# Why does a curved failure boundary multiply the worst-case-distance failure probability by a product of inverse square roots?

**Question.** I estimate the failure rate of a memory cell from its worst-case distance. The process variables are transformed to independent standard normal variables $u_1,\dots,u_n$, and the axes are rotated so that the failure point closest to the origin is $(0,\dots,0,b)$. With a flat boundary the failure probability is $\Phi(-b)$. My read-current boundary is bent toward the origin:

$$u_n=b+\tfrac12\sum_{i=1}^{n-1}k_i u_i^2,\qquad k_i<0 .$$

I was told to multiply $\Phi(-b)$ by $\prod_i(1+bk_i)^{-1/2}$ "for large $b$". Where does this factor come from, why must $bk_i>-1$ hold, and what does "for large $b$" mean when both probabilities go to zero anyway?

---

**Answer.** The statement concerns a ratio. The failure probability divided by $\Phi(-b)\prod_i(1+bk_i)^{-1/2}$ tends to 1 as $b\to\infty$, provided that the products $bk_i$ stay above $-1$ by a fixed margin. A negative $k_i$ therefore has to shrink at least as fast as $1/b$ in this limit. The proof below also gives explicit error bounds at finite $b$.

## Premises and notation

- The $u_i$ are independent standard normal variables. Their density is $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ and their distribution function is $\Phi$.
- Failure means $u_n>b+\tfrac12\sum_i k_iu_i^2$ with $b>0$, so the origin is on the passing side.
- Sums and products over $i$ run over the $m=n-1$ directions tangent to the boundary at its closest point.
- I write $\kappa_i=bk_i$ and assume $\kappa_i>-1$. Negative $\kappa_i$ means bending toward the origin.

With $v=(u_1,\dots,u_m)$ and $q(v)=\sum_i\kappa_iv_i^2$, the boundary is $u_n=b+q(v)/(2b)$. Conditioning on $v$ gives the failure probability

$$P=\int_{\mathbb R^m}\Big[\prod_i\varphi(v_i)\Big]\,\Phi\!\Big(-b-\frac{q(v)}{2b}\Big)\,dv. \tag{1}$$

## Step 1: what the condition on the curvature says

The squared distance from the origin to a boundary point is

$$\sum_i v_i^2+\Big(b+\frac{q}{2b}\Big)^2=b^2+\sum_i(1+\kappa_i)v_i^2+\frac{q^2}{4b^2}. \tag{2}$$

If every $\kappa_i>-1$, the right side exceeds $b^2$ for every $v\ne0$. The point at $v=0$ is then the unique closest point of the whole boundary, even where the boundary bends toward the origin.

If some $\kappa_i<-1$, a small step along that direction makes the quadratic term negative, and it outweighs the quartic one. The point at $v=0$ is then not the closest point, and $b$ is not the worst-case distance.

In the borderline case $\kappa_i=-1$ the quadratic term vanishes along direction $i$. The boundary then has the same curvature there as the sphere of radius $b$, whose expansion is $\sqrt{b^2-v_i^2}=b-v_i^2/(2b)+\dots$. The quartic term still keeps the closest point unique, but the proposed factor diverges. The strict inequality is thus a separate premise, which uniqueness alone does not supply.

## Step 2: measure depth from the curved boundary

Every failing point can be written as

$$u_n=b+\frac{w}{b},\qquad w=t+\tfrac12q(v),\qquad t>0,$$

where $t/b$ is the depth beyond the boundary, measured along $u_n$. At fixed $v$, $du_n=dt/b$. Squaring gives

$$\frac{u_n^2}{2}=\frac{b^2}{2}+w+\frac{w^2}{2b^2}. \tag{3}$$

Hence

$$P=\frac{\varphi(b)}{b}\int_{\mathbb R^m}\frac{dv}{(2\pi)^{m/2}}\int_0^\infty dt\;
e^{-t}\,e^{-\frac12\sum_i(1+\kappa_i)v_i^2}\,e^{-w^2/(2b^2)}. \tag{4}$$

The term $q/2$ inside $w$ has joined the Gaussian exponent $\sum_i v_i^2/2$. This turns each coefficient 1 into $1+\kappa_i$. No approximation has been made.

## Step 3: take out the Gaussian integral

Because $1+\kappa_i>0$,

$$\int_{-\infty}^{\infty}\frac{dv_i}{\sqrt{2\pi}}\,e^{-(1+\kappa_i)v_i^2/2}=\frac1{\sqrt{1+\kappa_i}},\qquad \int_0^\infty e^{-t}dt=1 .$$

Define

$$C=\prod_i(1+\kappa_i)^{-1/2}.$$

Let $\langle\cdot\rangle$ denote the average in which $t$ is exponentially distributed with mean 1, each $v_i$ is normal with mean 0 and variance $1/(1+\kappa_i)$, and all are independent. Equation (4) becomes

$$P=\frac{\varphi(b)}{b}\,C\,\Big\langle e^{-w^2/(2b^2)}\Big\rangle. \tag{5}$$

The curvature factor is now explicit. It remains to control the average.

## Step 4: bound the remaining average

For $x>0$ we have $1-x<e^{-x}<1$. Put $x=w^2/(2b^2)$, which is positive except on a set of probability zero, and average:

$$1-\frac{M}{2b^2}<\Big\langle e^{-w^2/(2b^2)}\Big\rangle<1,\qquad M=\langle w^2\rangle. \tag{6}$$

To find $M$, write $v_i=z_i/\sqrt{1+\kappa_i}$ with independent standard normal $z_i$. Then

$$q=\sum_i s_iz_i^2,\qquad s_i=\frac{\kappa_i}{1+\kappa_i}.$$

Let $S_1=\sum_i s_i$ and $S_2=\sum_i s_i^2$. From $\langle z_i^2\rangle=1$ and $\langle z_i^4\rangle=3$,

$$\langle q\rangle=S_1,\qquad \langle q^2\rangle=3\sum_i s_i^2+\sum_{i\ne j}s_is_j=S_1^2+2S_2 .$$

With $\langle t\rangle=1$, $\langle t^2\rangle=2$ and $w^2=t^2+tq+q^2/4$, this gives

$$M=2+S_1+\frac{S_1^2+2S_2}{4}. \tag{7}$$

## Step 5: compare with the flat boundary

For a flat boundary all $\kappa_i=0$, so $C=1$, $M=2$ and $P=\Phi(-b)$. Equations (5) and (6) then say

$$\frac{\varphi(b)}{b}\Big(1-\frac1{b^2}\Big)<\Phi(-b)<\frac{\varphi(b)}{b}. \tag{8}$$

Now form the ratio

$$\rho=\frac{P}{\Phi(-b)\,C}.$$

For the upper bound, use $P<C\varphi(b)/b$ and the left part of (8). For the lower bound, use the left part of (6) and the right part of (8). If $1-M/(2b^2)$ is not positive, the lower bound holds because $\rho>0$. For $b>1$,

$$\boxed{\,1-\frac{M}{2b^2}<\rho<\frac{b^2}{b^2-1}\,} \tag{9}$$

Suppose $\kappa_i\ge-1+\delta$ for all $i$, with a fixed $\delta$ between 0 and 1. Since $s_i=1-1/(1+\kappa_i)$, it follows that $|s_i|\le1/\delta$, and therefore

$$M\le 2+\frac m\delta+\frac{m^2+2m}{4\delta^2}.$$

This bound does not depend on $b$. At fixed $m$ both sides of (9) tend to 1, so

$$\boxed{\,P\sim\Phi(-b)\prod_{i=1}^{n-1}(1+bk_i)^{-1/2}\qquad(b\to\infty,\ \ bk_i\ge-1+\delta)\,} \tag{10}$$

where $\sim$ means that the ratio of the two sides tends to 1. This is the claimed result. A fixed negative $k_i$ does not meet the premise, because $bk_i$ falls below $-1$ once $b>1/|k_i|$. A fixed $k_i\ge0$ does meet it.

How large must $b$ be for the curvature factor to be accurate? The plot shows $\rho$ and its bounds (9) against $b$ for two tangent directions, with $\kappa_1=$ −0.500 and $\kappa_2=$ −0.200 held fixed, the values of the numerical illustration below. The bounds close in on 1 as $b$ grows, and $\rho$ stays much closer to 1 than either of them over the whole range shown.

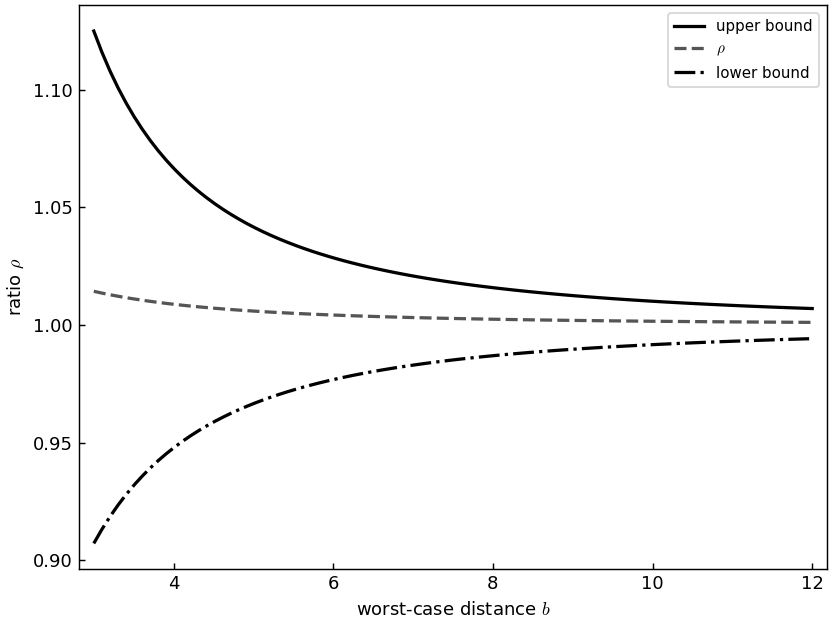

## Step 6: the next term, and where the failures lie

Let the $\kappa_i$ be fixed. For $x\ge0$ we have $0\le e^{-x}-1+x\le x^2/2$, and $\langle w^4\rangle$ is finite. The average in (5) is therefore $1-M/(2b^2)+O(b^{-4})$. Dividing by its flat counterpart, $1-1/b^2+O(b^{-4})$, gives

$$\rho=1-\frac{M-2}{2b^2}+O(b^{-4}). \tag{11}$$

Equation (5) also explains the square roots. Given failure, the joint density of $(v,t)$ is the density used in $\langle\cdot\rangle$, multiplied by $e^{-w^2/(2b^2)}$ and divided by the average of that factor. Both the factor and its average tend to 1. The failing cells therefore spread along direction $i$ with a limiting standard deviation of $(1+\kappa_i)^{-1/2}$, compared with 1 for a flat boundary. The curvature correction is the product of these widths.

## Numerical illustration: read current of a memory cell

Take a model cell with three independent standard normal variables and the read current

$$I=I_{\rm nom}-g\,u_3-\tfrac12h_1u_1^2-\tfrac12h_2u_2^2 .$$

The assumed parameters are $I_{\rm nom}=$ 600 nA, $g=$ 60 nA, $h_1=$ 6 nA and $h_2=$ 2.4 nA. A read fails if $I$ is below $I_{\rm min}=$ 300 nA. Solving $I<I_{\rm min}$ for $u_3$ gives

$$u_3>\frac{I_{\rm nom}-I_{\rm min}}{g}-\frac{h_1u_1^2+h_2u_2^2}{2g},$$

so that

$$b=\frac{I_{\rm nom}-I_{\rm min}}{g},\qquad k_i=-\frac{h_i}{g}.$$

A deviation of $u_1$ or $u_2$ of either sign lowers the current, and this bends the boundary toward the origin.

The distance is $b=$ 5, with $\kappa_1=$ −0.500 and $\kappa_2=$ −0.200. Both curvatures satisfy $\kappa_i>-1$, so $b$ is the worst-case distance. The curvature factor is $C=$ 1.58.

| Failure probability per cell | Value |
|---|---|
| Flat boundary, $\Phi(-b)$ | 2.87 × 10⁻⁷ |
| With curvature factor, $\Phi(-b)\,C$ | 4.53 × 10⁻⁷ |
| Numerical integration of (1) | 4.56 × 10⁻⁷ |

The integration gives $\rho=$ 1.0059. The bounds (9) are 0.96656 and 1.0417, and $\rho$ lies between them. Equation (11) without its remainder gives 1.0066.

For an array of 10⁶ such cells that vary independently and must all pass, the yield is $(1-P)^N$, with $N$ the number of cells. The flat boundary predicts a yield of 75.1 %, and the curvature-corrected probability predicts 63.6 %. In this model the flat estimate is too optimistic, because it leaves out the failing cells between the tangent plane and the bent boundary.